# Recombination length in a side-arm tube

## Statement

Atoms of mass $m$ enter a long tube of radius $R$ at $x=0$, diffuse along it with coefficient $D$ and recombine on the wall with probability $g$ per collision. At gas temperature $T$ their mean thermal speed is $v=\sqrt{8k_BT/(\pi m)}$. If the gas is static, the wall is the sole sink, $g\ll1$ and $B\equiv gvR/(4D)\ll1$, the atom density decays as

$$n(x)=n_0\,e^{-x/L},\qquad L=\sqrt{\frac{2DR}{gv}}. \tag{1}$$

A decay length taken in the presence of a second sink or of a flow is not this $L$. Inserted into (1), it gives a $g$ that is too large if the gas is static and atoms also recombine in it. A flow acting alone makes the fitted $g$ too small when it is directed away from the source, and too large when it is directed toward it.

For a static gas with three-body recombination, three densities $n_0,n_1,n_2$ at equal spacing $\ell$ give the wall probability through

$$g=\frac{8DR}{v\ell^2}\left[\operatorname{arcosh}\frac{n_0^{-1/2}+n_2^{-1/2}}{2\,n_1^{-1/2}}\right]^2. \tag{2}$$

This formula needs neither the three-body rate coefficient nor an absolute calibration of the density.

## Premises and model

The results rest on the following premises.

- The state is steady and the tube semi-infinite. The source holds the density $n_0$ at $x=0$, and $n\to0$ far from it. A prime denotes $d/dx$.
- Temperature and pressure $p$ are uniform, so the total density $N=p/(k_BT)$ is uniform. The atoms are dilute in their parent gas: $y=n/N\ll1$.
- The wall loss is of first order, with the same $g\ll1$ everywhere. The wall removes the fraction $g$ of the incident flux $nv/4$ and returns those atoms as molecules.
- The density is treated as uniform over each cross-section, with $B\ll1$.
- The reaction $\mathrm{H+H+H_2\to2H_2}$ occurs $k_3Nn^2$ times per unit volume and time. Each event removes two atoms, so the volume sink is $\beta n^2$ with $\beta=2k_3N$.

The example is a model of H atoms in a Pyrex side arm whose distant end is closed. The conditions are $R$ = 1 cm, $T$ = 300 K, $p$ = 1000 Pa, an entrance atom fraction $y_0$ = 0.02 and $m$ = 1.008 amu. Three parameters are assumed:

- a wall probability $g$ = 10⁻⁴;
- a diffusion coefficient $D$ = 200 cm²/s at this pressure, varying as $1/p$;
- a rate coefficient $k_3$ = 10⁻³² cm⁶/s.

All numerical results belong to this model and are not data for Pyrex or hydrogen. The inputs give $v$ = 2510 m/s, $N$ = 2.41 × 10¹⁷ cm⁻³, $n_0$ = 4.83 × 10¹⁵ cm⁻³, $B$ = 0.0314 and $L$ = 3.99 cm.

The readings $n_j=n(j\ell)$ below are calculated from the solution (6), proved later, at a spacing $\ell$ = 4 cm. A correct fit to them must therefore return the assumed $g$.

| $j$ | $x$ (cm) | $n_j/n_0$ |
|---|---|---|
| 0 | 0 | 1 |
| 1 | 4 | 0.2743 |
| 2 | 8 | 0.09136 |
| 3 | 12 | 0.03240 |
| 4 | 16 | 0.01175 |

## A wrong attempt

**The following fit is wrong: it ignores recombination in the gas.**

**Line 1.** The arm is closed and the atoms are dilute, so they move by diffusion, with flux $-Dn'$.

**Line 2.** The atoms that disappear from a slice of the tube are those lost on its wall. Hence
$$Dn''=\frac{gv}{2R}\,n\qquad\text{(wrong here).}$$

**Line 3.** The profile is then exponential, and two readings fix its decay length. The two largest give $L_{\rm fit}=\ell/\ln(n_0/n_1)$ = 3.09 cm.

**Line 4.** Inverting (1) gives $g_{\rm fit}=2DR/(vL_{\rm fit}^2)$ = 1.67 × 10⁻⁴. **This answer is wrong.**

**Line 5.** The fitted value is much less than 1, and so is $g_{\rm fit}vR/(4D)$ = 0.0523. The conditions of weak wall loss are met, and the answer is accepted.

## The symptom

An exponential falls by the same factor over every interval of equal length. If line 2 were right, lines 3 and 4 would give one value of $g_{\rm fit}$ for every pair of neighbouring readings. They give four different values:

| Readings used | Density ratio | $L_{\rm fit}$ (cm) | $g_{\rm fit}$ |
|---|---|---|---|
| 0 and 1 | 3.65 | 3.09 | 1.67 × 10⁻⁴ |
| 1 and 2 | 3.00 | 3.64 | 1.20 × 10⁻⁴ |
| 2 and 3 | 2.82 | 3.86 | 1.07 × 10⁻⁴ |
| 3 and 4 | 2.76 | 3.94 | 1.03 × 10⁻⁴ |

The graph of $\ln n$ against $x$ is curved, steepest at the entrance, and the fitted probability drifts downward along a wall that is uniform by premise. The surplus is greatest where the atoms are densest, which points to a sink of higher than first order in $n$.

A change of pressure gives a second sign. At the same entrance fraction, the fit to the first interval returns 1.06 × 10⁻⁴ at 250 Pa and 2.61 × 10⁻⁴ at 2000 Pa, although the model's wall has the same $g$ in both cases.

## The faulty line

Line 2 is at fault. It assigns the whole loss to the wall and omits $\beta n^2$. At the entrance the wall removes atoms with the frequency $gv/(2R)$ = 12.6 s⁻¹, while the gas removes them with the frequency $\beta n_0$ = 23.3 s⁻¹. The omitted term there is 1.86 times the term that was kept.

Lines 3 and 4 follow correctly from line 2 and inherit its error. Line 5 cannot detect it, because neither of its inequalities compares the volume loss with the wall loss. A small $g$ in fact makes the ratio $2R\beta n_0/(gv)$ of the two losses larger.

## The mended derivation

### Balance of a slice

A slice of length $dx$ has wall area $2\pi R\,dx$ and volume $\pi R^2dx$. The wall flux $gnv/4$ therefore acts as a loss $k_wn$ per unit volume, with

$$k_w=\frac{2}{R}\,\frac{gv}{4}=\frac{gv}{2R}.$$

For the axial fluxes of atoms, $\Gamma_1$, and of molecules, $\Gamma_2$, Fick's law in a binary mixture of uniform $N$ reads $\Gamma_1=-Dn'+y(\Gamma_1+\Gamma_2)$. A closed arm carries no net mass flux, so $\Gamma_1+2\Gamma_2=0$ and

$$\Gamma_1=-\frac{Dn'}{1-y/2}.$$

The factor $1/(1-y/2)$ exceeds 1 by 1.0 % at the entrance of the model and by less farther in. The dilute limit replaces it by 1, which confirms line 1.

If a flow is imposed through an open tube, with velocity $u$ uniform over the cross-section and positive away from the source, the dilute flux is $\Gamma_1=-Dn'+un$. Setting $-\Gamma_1'$ equal to the sum of the sinks gives

$$Dn''-un'=k_wn+\beta n^2. \tag{3}$$

### Wall loss alone

With $u=0$ and $\beta=0$, the decaying solution of (3) is $n_0e^{-x/L}$ with $L^2=D/k_w=2DR/(gv)$. This proves (1).

The role of $B$ follows from the same problem with the radial coordinate $r$ retained. The density then obeys Laplace's equation with $-D\,\partial n/\partial r=gvn/4$ at $r=R$. Its most slowly decaying mode is $J_0(\mu r/R)\,e^{-\mu x/R}$, where $\mu$ is the smallest positive root of

$$\mu J_1(\mu)=BJ_0(\mu) \tag{4}$$

and $J_0$, $J_1$ are Bessel functions. For small $\mu$, equation (4) becomes $\mu^2/2+\mu^4/16+\dots=B$. Since $L=R/\sqrt{2B}$, the decay length of the mode is

$$\frac{R}{\mu}=L\left(1+\frac{B}{8}+\dots\right).$$

In the model this length exceeds $L$ by 0.39 %, and the density of the mode at the wall lies 1.6 % below its value on the axis.

### Wall and volume loss together

Keep $u=0$ and restore $\beta$. Multiply (3) by $n'$ and integrate from infinity, where $n$ and $n'$ vanish:

$$\tfrac12Dn'^2=\tfrac12k_wn^2+\tfrac13\beta n^3.$$

The decaying branch has the logarithmic slope

$$-\frac{n'}{n}=\frac1L\sqrt{1+\frac{n}{n_*}},\qquad n_*=\frac{3k_w}{2\beta}. \tag{5}$$

The slope falls as $n$ falls, which is the curvature shown by the readings. It approaches $1/L$ for $n\ll n_*$.

The substitution $w=\sqrt{n_*/n}$ turns (5) into $w'=\sqrt{1+w^2}/(2L)$, whose solution is $w=\sinh[a+x/(2L)]$. Thus

$$n(x)=\frac{n_*}{\sinh^2[a+x/(2L)]},\qquad \sinh a=\sqrt{\frac{n_*}{n_0}}. \tag{6}$$

Put $b=\ell/(2L)$. By (6), $n^{-1/2}$ is proportional to a hyperbolic sine whose argument $\theta$ advances by $b$ from one reading to the next. The identity $\sinh(\theta-b)+\sinh(\theta+b)=2\sinh\theta\cosh b$ then gives

$$\cosh b=\frac{n_0^{-1/2}+n_2^{-1/2}}{2\,n_1^{-1/2}}.$$

Both $n_*$ and $a$ have cancelled, as does any common calibration factor of the readings. Inserting $L=\ell/(2b)$ into $g=2DR/(vL^2)$ proves (2), and the argument holds for any three consecutive readings.

Readings 0, 1 and 2 give $\cosh b$ = 1.128, $L$ = 3.99 cm and $g$ = 1.00 × 10⁻⁴. Readings 2, 3 and 4 give $g$ = 1.00 × 10⁻⁴. The drift has gone, and the assumed value is recovered.

On a logarithmic scale the profile (6) bends away from the straight line of the wrong fit, which meets it only at readings 0 and 1, and becomes parallel to the line for wall loss alone. The plot shows $n/n_0$ against $x$ for the model side arm at $p$ = 1000 Pa and $y_0$ = 0.02, with the five readings marked. The wrong fit takes the steep fall near the entrance, with $L_{\rm fit}$ = 3.09 cm, for the decay due to the wall, whose length $L$ = 3.99 cm sets the slope only farther in.

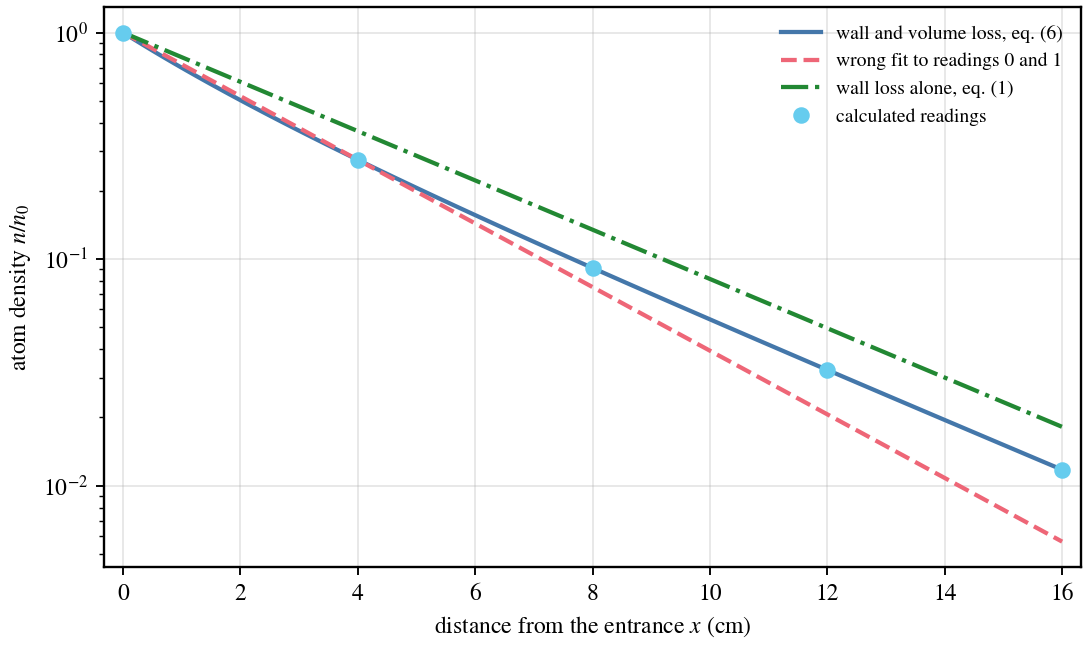

## Size of the error

The strength of the volume loss is measured by

$$\varepsilon=\frac{n_0}{n_*}=\frac{8k_3Nn_0R}{3gv}.$$

Since $\coth a=\sqrt{1+\varepsilon}$, equation (6) gives $\sqrt{n_0/n_1}=\cosh b+\sqrt{1+\varepsilon}\,\sinh b$. The wrong fit to the first interval therefore yields

$$\frac{g_{\rm fit}}{g}=\left(\frac{L}{L_{\rm fit}}\right)^2=\left[\frac{\ln\left(\cosh b+\sqrt{1+\varepsilon}\,\sinh b\right)}{b}\right]^2. \tag{7}$$

In the model side arm $\varepsilon$ = 1.24. **The fitted length is 23 % too short, and the fitted wall probability is 67 % too large.**

The sign holds for any interval. The quantity $1/L_{\rm fit}$ is the mean of the decreasing slope (5) between $x$ and $x+\ell$, so

$$1+\frac{n(x+\ell)}{n_*}<\frac{g_{\rm fit}}{g}<1+\frac{n(x)}{n_*}. \tag{8}$$

Closer spacing does not remove the error. As $\ell\to0$, both bounds give $g_{\rm fit}=g+8k_3NRn/(3v)$, with a surplus proportional to the local atom density and independent of $g$.

At fixed $y_0$ and $T$, $\varepsilon$ grows as $p^2$ and $L$ falls as $p^{-1/2}$. With the same spacing $\ell$, equation (7) gives:

| $p$ (Pa) | $L$ (cm) | $\varepsilon$ | $g_{\rm fit}/g$ |
|---|---|---|---|
| 250 | 7.98 | 0.0774 | 1.06 |
| 500 | 5.65 | 0.310 | 1.21 |
| 1000 | 3.99 | 1.24 | 1.67 |
| 2000 | 2.82 | 4.95 | 2.61 |

By (8), the relative error is below a tolerance $\delta$ on every interval if $\varepsilon\le\delta$, that is, if

$$p\le k_BT\sqrt{\frac{3\delta gv}{8k_3y_0R}}.$$

For $\delta$ = 0.1 the model requires no correction beyond this tolerance up to 284 Pa.

## The same slip with convection

Now let gas flow through an open tube, and set $\beta=0$. An exponential $e^{-x/\lambda}$ solves (3) if $D/\lambda^2+u/\lambda=k_w$, so that

$$g=\frac{2R}{v}\left(\frac{D}{\lambda^2}+\frac{u}{\lambda}\right).$$

A fit with (1) drops the second term. With $P=|u|L/(2D)$, the positive root for $\lambda$ gives

$$\frac{L}{\lambda_\pm}=\sqrt{1+P^2}\mp P,\qquad \frac{g_{\rm fit}}{g}=\left(\sqrt{1+P^2}\mp P\right)^2, \tag{9}$$

where the upper sign belongs to flow away from the source and the lower sign to flow toward it.

In the model tube at 1000 Pa, a flow speed of 20 cm/s gives $P$ = 0.200. Flow away from the source stretches the decay length to 4.87 cm and makes $g_{\rm fit}$ too small by 33 %. Flow toward the source shortens it to 3.27 cm and makes $g_{\rm fit}$ too large by 49 %.

Here $\ln n$ is linear in $x$, so no curvature reveals the error, and (2) returns the same wrong value as the two-point fit. The symptom is that the decay length changes when the flow is reversed. Equation (9) also supplies the repair: $\lambda_+\lambda_-=L^2$, so two profiles at equal and opposite flow give

$$g=\frac{2DR}{v\,\lambda_+\lambda_-}.$$